\section*{Converting quartic distortion constants between the A and S reductions}

The A-reduced and S-reduced Hamiltonians each describe the rotational levels of an asymmetric top with three rotational constants and five quartic centrifugal distortion constants. We derive the map between the two sets twice: by a unitary transformation of the Hamiltonian, and by equating the combinations of constants that the energy levels determine.

\subsection*{Conventions}

We consider one vibrational state, leave out spin couplings, and keep terms up to the fourth degree in the angular momentum. Hamiltonians are divided by $h$, so all constants are frequencies, and angular momenta are in units of $\hbar$. The components along the molecule-fixed principal axes obey $[J_x,J_y]=-iJ_z$ and its cyclic permutations. We define
\begin{equation}
J_\pm=J_x\mp iJ_y,\qquad X=J_x^2+J_y^2+J_z^2 ,
\end{equation}
so that $[J_z,J_\pm]=\pm J_\pm$ and $[J_+,J_-]=2J_z$. The operator $X$ commutes with every component. We can therefore work in one block of $2J+1$ eigenstates $|k\rangle$ of $J_z$, in which $X$ is the number $J(J+1)$. The phases are fixed by $J_\pm|k\rangle=\sqrt{X-k(k\pm1)}\,|k\pm1\rangle$. Two raising steps give
\begin{equation}\label{eq:f}
\begin{aligned}
\langle k+2|J_+^2|k\rangle&=\sqrt{f(k+1)},\\
f(m)&=[X-m(m-1)][X-m(m+1)]=(X-m^2)^2-m^2 .
\end{aligned}
\end{equation}
The terms that change $k$ are built from three Hermitian operators,
\begin{equation}
P=J_+^2+J_-^2,\qquad W=\tfrac12(J_z^2P+PJ_z^2),\qquad Q=J_+^4+J_-^4 .
\end{equation}
Since $P=2(J_x^2-J_y^2)$, the rigid-rotor Hamiltonian is
\begin{equation}\label{eq:H2}
H_2=B_xJ_x^2+B_yJ_y^2+B_zJ_z^2=\bar BX+aJ_z^2+bP ,
\end{equation}
with
\begin{equation}\label{eq:ab}
\bar B=\frac{B_x+B_y}{2},\qquad a=B_z-\bar B,\qquad b=\frac{B_x-B_y}{4}.
\end{equation}
The asymmetry parameter is
\begin{equation}
\sigma=\frac{2B_z-B_x-B_y}{B_x-B_y}=\frac{a}{2b}.
\end{equation}
The two reduced Hamiltonians are defined by
\begin{equation}\label{eq:HA}
H^A=H_2^A-\Delta_JX^2-\Delta_{JK}XJ_z^2-\Delta_KJ_z^4-\delta_JXP-\delta_KW ,
\end{equation}
\begin{equation}\label{eq:HS}
H^S=H_2^S-D_JX^2-D_{JK}XJ_z^2-D_KJ_z^4+d_1XP+d_2Q .
\end{equation}
Here $H_2^A$ and $H_2^S$ have the form \eqref{eq:H2}, each with its own rotational constants, and both refer to the same axes $x,y,z$. The A form contains $W$ and lacks $Q$; the S form contains $Q$ and lacks $W$.

To count orders, we take all quartic constants proportional to a common factor $\varepsilon$ and hold $J$ and the A-form rotational constants fixed. ``First order'' means linear in $\varepsilon$. We require $a\neq0$.

\subsection*{Result}

The two Hamiltonians have the same levels to first order when
\begin{equation}\label{eq:quartic}
\begin{aligned}
d_1&=-\delta_J, & d_2&=-\frac{\delta_K}{4\sigma},\\
D_J&=\Delta_J+2d_2, & D_{JK}&=\Delta_{JK}-12d_2,\\
D_K&=\Delta_K+10d_2 ,
\end{aligned}
\end{equation}
and the rotational constants are shifted according to
\begin{equation}\label{eq:rot}
\begin{aligned}
B_x^S&=B_x^A+4d_2-2\delta_K,\\
B_y^S&=B_y^A+4d_2+2\delta_K,\\
B_z^S&=B_z^A-10d_2 .
\end{aligned}
\end{equation}
We evaluate $\sigma$ with the A constants and read $1/\sigma$ as zero when $b=0$. The shifts \eqref{eq:rot} are of first order, so using the S constants in $\sigma$ changes $d_2$ at second order. For $b\neq0$ the map is inverted by computing $\delta_K=-4\sigma d_2$ and solving each remaining line for its A constant.

\subsection*{Derivation 1: a unitary transformation}

A unitary transformation preserves the spectrum, so we look for one that removes $W$ from $H^A$. In this derivation $\bar B$, $a$ and $b$ without a superscript are the A values.

\paragraph{The generator.}
The commutator of two polynomials of degrees $n$ and $n'$ in the components has degree at most $n+n'-1$. A cubic generator acting on $H_2$ thus produces terms of degree at most four. We choose
\begin{equation}
G=J_+J_zJ_+-J_-J_zJ_-=-2i\,(J_xJ_zJ_y+J_yJ_zJ_x).
\end{equation}
It is anti-Hermitian, so $e^{sG}$ is unitary for real $s$. It commutes with $X$, and it is unchanged by a rotation through $\pi$ about any principal axis, because such a rotation reverses two of the three components. The transformation therefore preserves $J$ and the symmetry of each level under these rotations.

Write $H^A=H_2^A+V$, where $V$ collects the five quartic terms, and take $s$ to be of order $\varepsilon$. Then
\begin{equation}\label{eq:expand}
e^{sG}H^Ae^{-sG}=H^A+s[G,H_2^A]+\mathcal R ,
\end{equation}
which defines a remainder $\mathcal R$ that we bound below. Because $[G,X]=0$, we need two commutators, $[G,J_z^2]$ and $[G,P]$.

The tool for both is the shift rule $\phi(J_z)J_\pm^n=J_\pm^n\phi(J_z\pm n)$, which follows from $[J_z,J_\pm]=\pm J_\pm$ for any polynomial $\phi$. It puts the generator in the form
\begin{equation}
G=T_+-T_-,\qquad T_\pm=J_\pm^2(J_z\pm1).
\end{equation}

\paragraph{The commutator with $J_z^2$.}
The shift rule gives
\begin{equation}
[T_\pm,J_z^2]=J_\pm^2(J_z\pm1)\left[J_z^2-(J_z\pm2)^2\right]=\mp4J_\pm^2(J_z\pm1)^2 .
\end{equation}
Applied to the two halves of $W$, the same rule gives
\begin{equation}
\tfrac12(J_z^2J_\pm^2+J_\pm^2J_z^2)=J_\pm^2\left[(J_z\pm1)^2+1\right].
\end{equation}
The sum of $J_\pm^2(J_z\pm1)^2$ over both signs is therefore $W-P$, and
\begin{equation}\label{eq:c1}
[G,J_z^2]=-4(W-P).
\end{equation}

\paragraph{The commutator with $P$.}
This commutator has four pieces. Two of them change $k$ by four:
\begin{equation}
[T_+,J_+^2]-[T_-,J_-^2]=2J_+^4+2J_-^4=2Q .
\end{equation}
The other two are diagonal in $k$. Equation \eqref{eq:f} implies $J_-^2J_+^2=f(J_z+1)$ and $J_+^2J_-^2=f(J_z-1)$. With $g(m)=mf(m)$ we obtain
\begin{equation}
[T_+,J_-^2]=-[T_-,J_+^2]=g(J_z-1)-g(J_z+1).
\end{equation}
Since $g(m)=X^2m-(2X+1)m^3+m^5$, the difference is
\begin{equation}
\begin{aligned}
g(k+1)-g(k-1)&=2X^2-(2X+1)(6k^2+2)+10k^4+20k^2+2\\
&=2\,(X^2-6Xk^2+5k^4-2X+7k^2).
\end{aligned}
\end{equation}
Adding the four pieces gives
\begin{equation}\label{eq:c2}
[G,P]=2Q-4\,(X^2-6XJ_z^2+5J_z^4-2X+7J_z^2).
\end{equation}

\paragraph{Comparing coefficients.}
Equations \eqref{eq:c1} and \eqref{eq:c2} combine to
\begin{equation}\label{eq:change}
\begin{aligned}
s[G,H_2^A]={}&-4as\,W+4as\,P\\
&+2bs\,(Q-2X^2+12XJ_z^2-10J_z^4+4X-14J_z^2).
\end{aligned}
\end{equation}
The coefficient of $W$ in $H^A+s[G,H_2^A]$ is $-\delta_K-4as$. It vanishes for
\begin{equation}\label{eq:s}
s=-\frac{\delta_K}{4a},
\end{equation}
which is of order $\varepsilon$, as required. With this choice $H^A+s[G,H_2^A]$ has the form \eqref{eq:HS}, and we read off its constants. The coefficient of $Q$ is
\begin{equation}
d_2=2bs=-\frac{b\,\delta_K}{2a}=-\frac{\delta_K}{4\sigma}.
\end{equation}
Equation \eqref{eq:change} has no term in $XP$, so $d_1=-\delta_J$. The coefficients of $X^2$, $XJ_z^2$ and $J_z^4$ give
\begin{equation}
-D_J=-\Delta_J-2d_2,\quad -D_{JK}=-\Delta_{JK}+12d_2,\quad -D_K=-\Delta_K-10d_2 ,
\end{equation}
which completes \eqref{eq:quartic}. The quadratic terms $X$, $J_z^2$ and $P$ give
\begin{equation}\label{eq:shifts}
\bar B^S=\bar B^A+4d_2,\qquad a^S=a^A-14d_2,\qquad b^S=b^A-\delta_K .
\end{equation}
Inverting \eqref{eq:ab} gives $B_x=\bar B+2b$, $B_y=\bar B-2b$ and $B_z=\bar B+a$, and these turn \eqref{eq:shifts} into \eqref{eq:rot}.

\paragraph{The remainder.}
Taylor's theorem with the integral remainder, applied to $e^{tG}H^Ae^{-tG}$ as a function of $t$, gives
\begin{equation}
\mathcal R=s[G,V]+\int_0^s(s-t)\,e^{tG}[G,[G,H^A]]\,e^{-tG}\,dt .
\end{equation}
By Weyl's inequality, the ordered eigenvalues of two Hermitian matrices differ by no more than the operator norm of their difference. Unitary factors leave that norm unchanged, so the $n$th levels of a block satisfy
\begin{equation}\label{eq:bound}
|E_n^S-E_n^A|\le|s|\,\bigl\|[G,V]\bigr\|+\tfrac12s^2\,\bigl\|[G,[G,H^A]]\bigr\| .
\end{equation}
Both $s$ and $V$ are proportional to $\varepsilon$, so the right side is of order $\varepsilon^2$. The two spectra agree to first order for every fixed $J$.

\subsection*{Derivation 2: combinations determined by the levels}

The blocks $J=1$ and $J=2$ contain $3+5=8$ levels, as many as either reduction has constants. We compute these levels in closed form and require them to be the same in both reductions.

\paragraph{One matrix for both forms.}
Both \eqref{eq:HA} and \eqref{eq:HS} are special cases of
\begin{equation}
H=\bar BX+aJ_z^2+bP-c_1X^2-c_2XJ_z^2-c_3J_z^4+pXP+wW+qQ ,
\end{equation}
with their own values of $\bar B$, $a$, $b$ and with these quartic coefficients:
\begin{center}
\begin{tabular}{lcccccc}
 & $c_1$ & $c_2$ & $c_3$ & $p$ & $w$ & $q$\\ \hline
A & $\Delta_J$ & $\Delta_{JK}$ & $\Delta_K$ & $-\delta_J$ & $-\delta_K$ & $0$\\
S & $D_J$ & $D_{JK}$ & $D_K$ & $d_1$ & $0$ & $d_2$
\end{tabular}
\end{center}
By \eqref{eq:f}, the matrix of $H$ is real and symmetric, with elements
\begin{equation}
\begin{aligned}
\langle k|H|k\rangle&=\bar BX+ak^2-c_1X^2-c_2Xk^2-c_3k^4,\\
\langle k+2|H|k\rangle&=\left\{b+pX+w\left[(k+1)^2+1\right]\right\}\sqrt{f(k+1)},\\
\langle k+4|H|k\rangle&=q\sqrt{f(k+1)f(k+3)} .
\end{aligned}
\end{equation}
It does not connect even with odd $k$, and it is unchanged under $k\to-k$ because $f$ is even. In the basis of $|0\rangle$ and $|k^\pm\rangle=(|k\rangle\pm|{-k}\rangle)/\sqrt2$, with $k>0$, it splits into four symmetry classes, labelled by the parity of $k$ and by the sign. The state $|0\rangle$ belongs to the even, plus class. A state that is alone in its class is an eigenstate, and we call its energy $E_{Jk}^\pm$, or $E_{J0}$ for $k=0$.

\paragraph{The levels with $J=1$.}
Here $X=2$ and $f(0)=4$. Each of the three states is alone in its class, so
\begin{equation}
\begin{aligned}
E_{10}&=2\bar B-4c_1,\\
E_{11}^\pm&=2\bar B-4c_1+a-2c_2-c_3\pm2(b+2p+w).
\end{aligned}
\end{equation}

\paragraph{The levels with $J=2$.}
Here $X=6$, $f(0)=36$ and $f(\pm1)=24$. With the abbreviation $\eta=6\bar B-36c_1$, the three states that are alone in their classes have the energies
\begin{equation}
\begin{aligned}
E_{21}^\pm&=\eta+a-6c_2-c_3\pm6(b+6p+w),\\
E_{22}^-&=\eta+4a-24c_2-16c_3-24q .
\end{aligned}
\end{equation}
The states $|0\rangle$ and $|2^+\rangle$ share a class and give the matrix
\begin{equation}
\begin{pmatrix}\eta&4\sqrt3\,v\\ 4\sqrt3\,v&\eta+u\end{pmatrix},\qquad
\begin{aligned}u&=4a-24c_2-16c_3+24q,\\ v&=b+6p+2w .\end{aligned}
\end{equation}
Its two eigenvalues are fixed by their sum $\Sigma$ and their separation $\Gamma$:
\begin{equation}
\Sigma=2\eta+u,\qquad \Gamma^2=u^2+192v^2 .
\end{equation}

\paragraph{Seven linear combinations.}
The six isolated levels and $\Sigma$ are linear in the coefficients. We regroup them as
\begin{equation}
\begin{aligned}
L_1&=\tfrac12E_{10}=\bar B-2c_1,\\
L_2&=\tfrac12(E_{11}^++E_{11}^-)-E_{10}=a-2c_2-c_3,\\
L_3&=\tfrac14(E_{11}^+-E_{11}^-)=b+2p+w,\\
L_4&=\tfrac1{12}(E_{21}^+-E_{21}^-)=b+6p+w,\\
L_5&=\tfrac12(E_{21}^++E_{21}^-)=\eta+a-6c_2-c_3,\\
L_6&=E_{22}^-=\eta+4a-24c_2-16c_3-24q,\\
L_7&=\Sigma-E_{22}^-=\eta+48q .
\end{aligned}
\end{equation}
Elimination gives seven determinable combinations, meaning combinations of coefficients whose values are fixed by the levels:
\begin{equation}\label{eq:det}
\begin{aligned}
p&=\tfrac14(L_4-L_3),\\
b+w&=\tfrac12(3L_3-L_4),\\
c_1-2q&=\tfrac1{24}(6L_1-L_7),\\
c_2+12q&=\tfrac14(L_2-L_5+L_7),\\
c_3-10q&=\tfrac1{12}(4L_5-L_6-3L_7),\\
\bar B-4q&=L_1+2(c_1-2q),\\
a+14q&=L_2+2(c_2+12q)+(c_3-10q).
\end{aligned}
\end{equation}
Each left side must have the same value in the two reductions. Inserting the two rows of the table gives
\begin{equation}\label{eq:seven}
\begin{aligned}
d_1&=-\delta_J, & b^S&=b^A-\delta_K,\\
D_J-2d_2&=\Delta_J, & \bar B^S-4d_2&=\bar B^A,\\
D_{JK}+12d_2&=\Delta_{JK}, & a^S+14d_2&=a^A,\\
D_K-10d_2&=\Delta_K .
\end{aligned}
\end{equation}
No expansion in $\varepsilon$ has been used, and $d_2$ is the one unknown left.

\paragraph{The eighth condition.}
The separation $\Gamma$ fixes $d_2$. We write $u=u_0+96q$ and $v=v_0+w$, where
\begin{equation}
\begin{aligned}
u_0&=4(a+14q)-24(c_2+12q)-16(c_3-10q),\\
v_0&=(b+w)+6p .
\end{aligned}
\end{equation}
These two quantities are built from the combinations \eqref{eq:det}, so they are common to both reductions. In terms of the A constants they are $u_0=4a^A-24\Delta_{JK}-16\Delta_K$ and $v_0=b^A-6\delta_J-\delta_K$. Equating $\Gamma^2$ in the two forms gives
\begin{equation}
(u_0+96d_2)^2+192v_0^2=u_0^2+192(v_0-\delta_K)^2 ,
\end{equation}
which reduces to
\begin{equation}\label{eq:quad}
48d_2^2+u_0d_2+\delta_K(2v_0-\delta_K)=0 .
\end{equation}
As $\varepsilon\to0$ the roots tend to $0$ and to $-a^A/12$. The second root is excluded because $d_2$ must vanish with $\varepsilon$. For the first root, the terms of \eqref{eq:quad} linear in $\varepsilon$ give
\begin{equation}
4a^Ad_2+2b^A\delta_K=0,\qquad\text{so}\qquad d_2=-\frac{\delta_K}{4\sigma}.
\end{equation}
For $b\neq0$ this says that $w+4\sigma q$ is an eighth determinable combination to first order. Together with \eqref{eq:seven} and \eqref{eq:ab}, it reproduces \eqref{eq:quartic} and \eqref{eq:rot}.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes start from \eqref{eq:HA} and \eqref{eq:HS}, with one vibrational state, no terms beyond the fourth degree, and the same axis assignment in both forms. Both divide by $a$. If $z$ is the axis of the largest or smallest rotational constant, then $B_z-B_x$ and $B_z-B_y$ do not have opposite signs. For an asymmetric top their sum $2a$ is then nonzero and at least as large in magnitude as their difference, so $|\sigma|\ge1$ and $|d_2|\le|\delta_K|/4$.

The conversion from A to S stays finite as $b\to0$, where $d_2\to0$. The inverse conversion needs $b\neq0$, since $\delta_K=-4\sigma d_2$ diverges in that limit for a fixed nonzero $d_2$.

\paragraph{The transformation route.}
Derivation 1 assumes a particular generator and a parameter $s$ of first order. It uses the commutation rules and needs neither explicit eigenvalues nor nondegenerate levels. It proves that the conversion is sufficient for every $J$, with the error bound \eqref{eq:bound}. The second-order part of $\mathcal R$ consists of $s[G,V]$ and $\tfrac12s^2[G,[G,H_2^A]]$, which have degree at most six in the angular momentum. This route does not show that the S constants are unique, because it examines a single generator.

\paragraph{The level route.}
Derivation 2 assumes that levels of equal $J$ and equal symmetry class coincide for $J=1$ and $J=2$, and that $d_2$ vanishes with $\varepsilon$. It makes no assumption about a transformation between the Hamiltonians. If the levels agree to first order, then \eqref{eq:seven} and \eqref{eq:quad} hold to first order, so the conversion is necessary. This route says nothing about $J\ge3$.

Taken together, the two routes show that \eqref{eq:quartic} and \eqref{eq:rot} are the unique first-order conversion that preserves the levels and their symmetry labels for all $J$.

\subsection*{Worked example: a model for the ground state of C$_2$H$_4$}

We represent the vibrational ground state of the process gas C$_2$H$_4$ by a model rotor with $B_z>B_x>B_y$. All eight A constants in the table are assumed round parameters, so the results belong to the model. They give $\sigma=47$ and, by \eqref{eq:s}, $s=-6.38 \times 10^{-7}$. The S constants follow from \eqref{eq:quartic} and \eqref{eq:rot}.
\begin{center}
\begin{tabular}{lrlrl}
A form & assumed & S form & converted & unit\\ \hline
$B_z^A$ & $145000$ & $B_z^S$ & $145000.016$ & MHz\\
$B_x^A$ & $30000$ & $B_x^S$ & $29999.394$ & MHz\\
$B_y^A$ & $25000$ & $B_y^S$ & $25000.594$ & MHz\\
$\Delta_J$ & $45$ & $D_J$ & $41.81$ & kHz\\
$\Delta_{JK}$ & $300$ & $D_{JK}$ & $319.15$ & kHz\\
$\Delta_K$ & $2600$ & $D_K$ & $2584.04$ & kHz\\
$\delta_J$ & $8$ & $d_1$ & $-8.00$ & kHz\\
$\delta_K$ & $300$ & $d_2$ & $-1.5957$ & kHz
\end{tabular}
\end{center}
Solving \eqref{eq:quad} without linearising gives $d_2=-1.5953$ kHz.

The next table gives $E^S-E^A$ for the lowest level of three blocks, found by diagonalising both Hamiltonians. The middle column uses the full conversion. The last column uses the converted quartic constants with the unshifted A rotational constants.
\begin{center}
\begin{tabular}{crr}
$J$ & full conversion (kHz) & without shifts (MHz)\\ \hline
2 & $0.0225$ & $-0.0382$\\
5 & $1.02$ & $-2.43$\\
10 & $25.6$ & $-29.3$
\end{tabular}
\end{center}
For $J=5$ the bound \eqref{eq:bound} is $57.9$ kHz, and the difference after full conversion lies within it. In each row, omitting the shifts gives the larger error. Halving all quartic constants divides the $J=10$ difference by $4.00$ with the full conversion and by $2.00$ without the shifts. The full conversion thus leaves a second-order error, while omitting \eqref{eq:rot} leaves a first-order one.

The difference $|E^S-E^A|$ for the lowest level with $J=5$ is plotted against the common factor $\varepsilon$ of the quartic constants, with the A rotational constants held fixed and $\varepsilon=1$ for the tabulated model. On the logarithmic axes the full conversion gives a line of slope 2 that stays below the bound \eqref{eq:bound}. Without the shifts the slope is 1, and the difference exceeds that bound over the whole range shown.

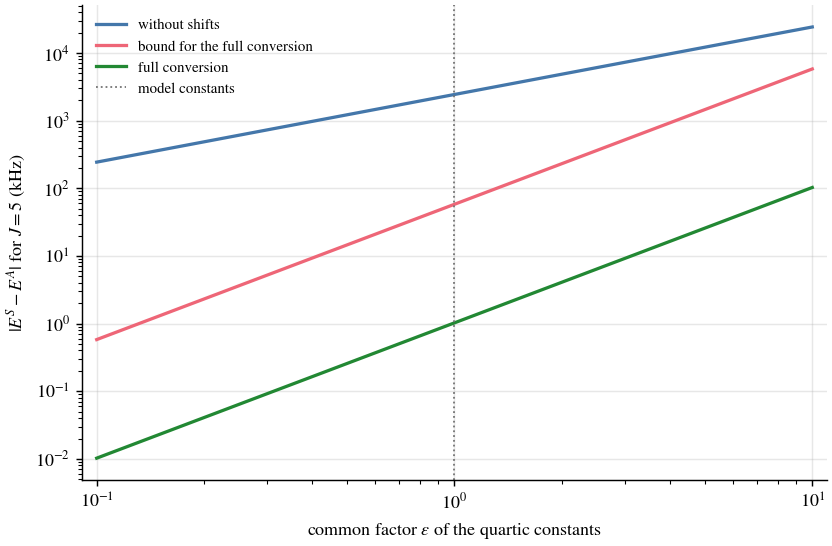

